Dear colleague,

I model your electron-multiplying silicon CCD register, at mean gain $M=$ 1000, as $N$ separate stages without hole feedback. The comparison to watch is then $N$ against $2\ln M$: for $N\gg2\ln M$ the register has the noise of a continuous avalanche region of the same gain without feedback. In a continuous region with hole feedback, the relative variance of the output from one electron is twice its no-feedback value at $k(M-1)=1$, where $k$ is the hole-to-electron ionisation ratio. Here is the derivation, beginning with the continuous region.

**Premises and groups.** Electrons enter a multiplying region at $x=0$ and leave at $x=W$; holes run backwards. Carriers ionise independently, with probabilities per length $\alpha(x)$ and $k\alpha(x)$, constant $0\le k<1$, and every avalanche finishes. With $y=\int_0^x\alpha\,dx'$ the equations contain no length, so $k$ and $\delta=\int_0^W\alpha\,dx$ fix everything.

Let $g_e$ and $g_h$ generate the number of electrons leaving at $W$ that descend from one electron or one hole at $y$, the electron itself included. Then

$$g_e'=g_e(1-g_eg_h),\qquad g_h'=-k\,g_h(1-g_eg_h),$$

with $g_e(\delta)=s$ and $g_h(0)=1$. Hence $g_hg_e^k=G^k$, where $G=g_e(0)$, and $u=g_e^{k-1}$ obeys $u'=-(1-k)(u-G^k)$. Integration gives

$$G=s\,[a+(1-a)G]^{1/(1-k)},\qquad a=e^{-(1-k)\delta}.$$

Differentiating at $s=1$ gives $M=(1-k)/(a-k)$ for $a>k$, so $a=[1+k(M-1)]/M$. For $n$ injected electrons, Lagrange inversion of $G^n$ yields McIntyre's law for $m=n+r$ electrons out:

$$P_n(n+r)=\frac{n(1-k)^r\,\Gamma\!\left(\frac{n+r}{1-k}\right)}{(n+kr)\,r!\,\Gamma\!\left(\frac{n+kr}{1-k}\right)}\;a^{\frac{n+kr}{1-k}}\left(1-\frac1M\right)^r.$$

**Small gain.** For $M=1+\epsilon$,

$$P_n(n)=a^{n/(1-k)}=1-n\epsilon+\tfrac12n(n+1+k)\epsilon^2+\dots$$

Feedback enters this probability at second order; the crossover is $n\epsilon\sim1$.

**Feedback crossover.** A second derivative of $\ln G$ gives, for $n=1$,

$$F=\frac{\langle m^2\rangle}{M^2}=1+\left(1-\frac1M\right)[1+k(M-1)],\qquad \frac{d\ln M}{d\delta}=1+k(M-1).$$

At $k=1/(M-1)$, here 0.00100, both $F-1$ and the gain sensitivity are twice their $k=0$ values at the same $M$. For $kM\gg1$ at fixed $k$, $\delta=\delta_b-1/(kM)+\dots$, with the mean gain diverging at $\delta_b=\ln(1/k)/(1-k)$.

**Large gain.** Hold $\kappa=kM$ and $x=m/M$ fixed as $M\to\infty$. Since $\Gamma(m+c)/\Gamma(m)\to m^c$, $MP_n$ tends to

$$f_n(x)=\frac{n(1+\kappa)^{n+\kappa x}x^{n-1+\kappa x}e^{-(1+\kappa)x}}{\Gamma(n+1+\kappa x)}.$$

For one electron the limits are:

- $k=0$: the law is geometric, $P_1(m)=\frac1M(1-\frac1M)^{m-1}$, and $MP_1=e^{-x}[1+(1-x/2)/M+\dots]$.
- $\kappa\ll1$, fixed $x$: $f_1=e^{-x}\{1+\kappa[1+x\ln x-(2-\gamma_E)x]+\dots\}$, with $\gamma_E$ Euler's constant.
- $\kappa\gg1$, $\kappa x\gg1$, $x\ll\kappa^2$: Stirling's formula gives

$$f_1=\frac{e^{-x/(2\kappa)}}{\sqrt{2\pi\kappa}\,x^{3/2}}\left[1+\frac1\kappa-\frac{13}{12\kappa x}+\frac{x}{3\kappa^2}+\dots\right].$$

The last form is a power law between $m\sim1/k$ and $m\sim2kM^2$.

**Ratio near one.** With $h=1-k\to0$, fixed $m$ and $\mu=1-1/M$,

$$P_n(m)=\frac nm\frac{(\mu m)^r e^{-\mu m}}{r!}\left\{1+h\left[r\mu-\frac{\mu^2m}2-\frac{r(r-1)}{2m}\right]+\dots\right\}.$$

**Many electrons.** In the large-gain limit put $s=e^{-t/M}$ and $G=e^{-v}$. The equation for $G$ becomes $t=(1+\kappa)(e^v-1)-\kappa v$. Inverting it in powers of $t$ gives variance $1+\kappa$ and third central moment $(1+\kappa)(2+3\kappa)$ of $x$ per electron. The skewness for $n$ electrons is therefore

$$\gamma_n=\frac{2+3\kappa}{\sqrt{n(1+\kappa)}}.$$

By the Edgeworth expansion, the standardised output $z$ has density $\frac{e^{-z^2/2}}{\sqrt{2\pi}}[1+\gamma_n(z^3-3z)/6+\dots]$ as $n\to\infty$. The crossover $\gamma_n=1$ lies at $n_G=(2+3\kappa)^2/(1+\kappa)$.

**Your register.** In each of the $N$ stages every electron adds one with probability $p$, without hole feedback. Then $M=(1+p)^N$, and summing the stage variances gives

$$F_N=1+\frac{1-p}{1+p}\left(1-\frac1M\right).$$

As $p\to0$ at fixed $M$, the stage map $s\to s-ps(1-s)$ becomes the $k=0$ equation above. The leading relative change of $F_N-1$ is $-2\ln M/N$, so the continuum needs $N\gg2\ln M=$ 13.8. For an assumed $N=$ 600, $p=$ 0.0116 and $F_N=$ 1.976, against 1.999 in the continuum.

The register's relative variance for one electron, $F_N-1$, is set against that of a continuous region without feedback, as $N$ varies at fixed gain $M=$ 1000. At $N=2\ln M$ the register has only 21 % of the continuous region's value, which it approaches from below as stages are added.

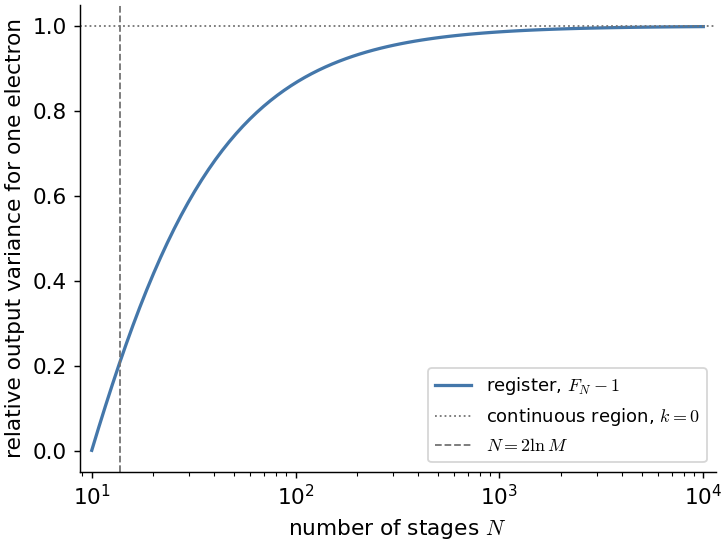

The table takes continuous regions of equal gain, assumed values of $k$, and an assumed threshold of 100 electrons. Its fourth column is the probability that one injected electron gives $m$ above threshold.

| $k$ | $\kappa$ | $F$ | Detected share | $n_G$ |
|---|---|---|---|---|
| 0 | 0 | 2.00 | 0.905 | 4 |
| 0.0001 | 0.100 | 2.10 | 0.897 | 4.81 |
| 0.01 | 10.0 | 12.0 | 0.575 | 93.1 |

At this gain and threshold the detected share falls down the table. In the last row the power law's ends are $m\sim$ 100 and $m\sim$ 2.00 × 10⁴, and $\delta=$ 4.56 lies just 0.095 below $\delta_b$; without feedback the same gain takes $\delta=\ln M=$ 6.91.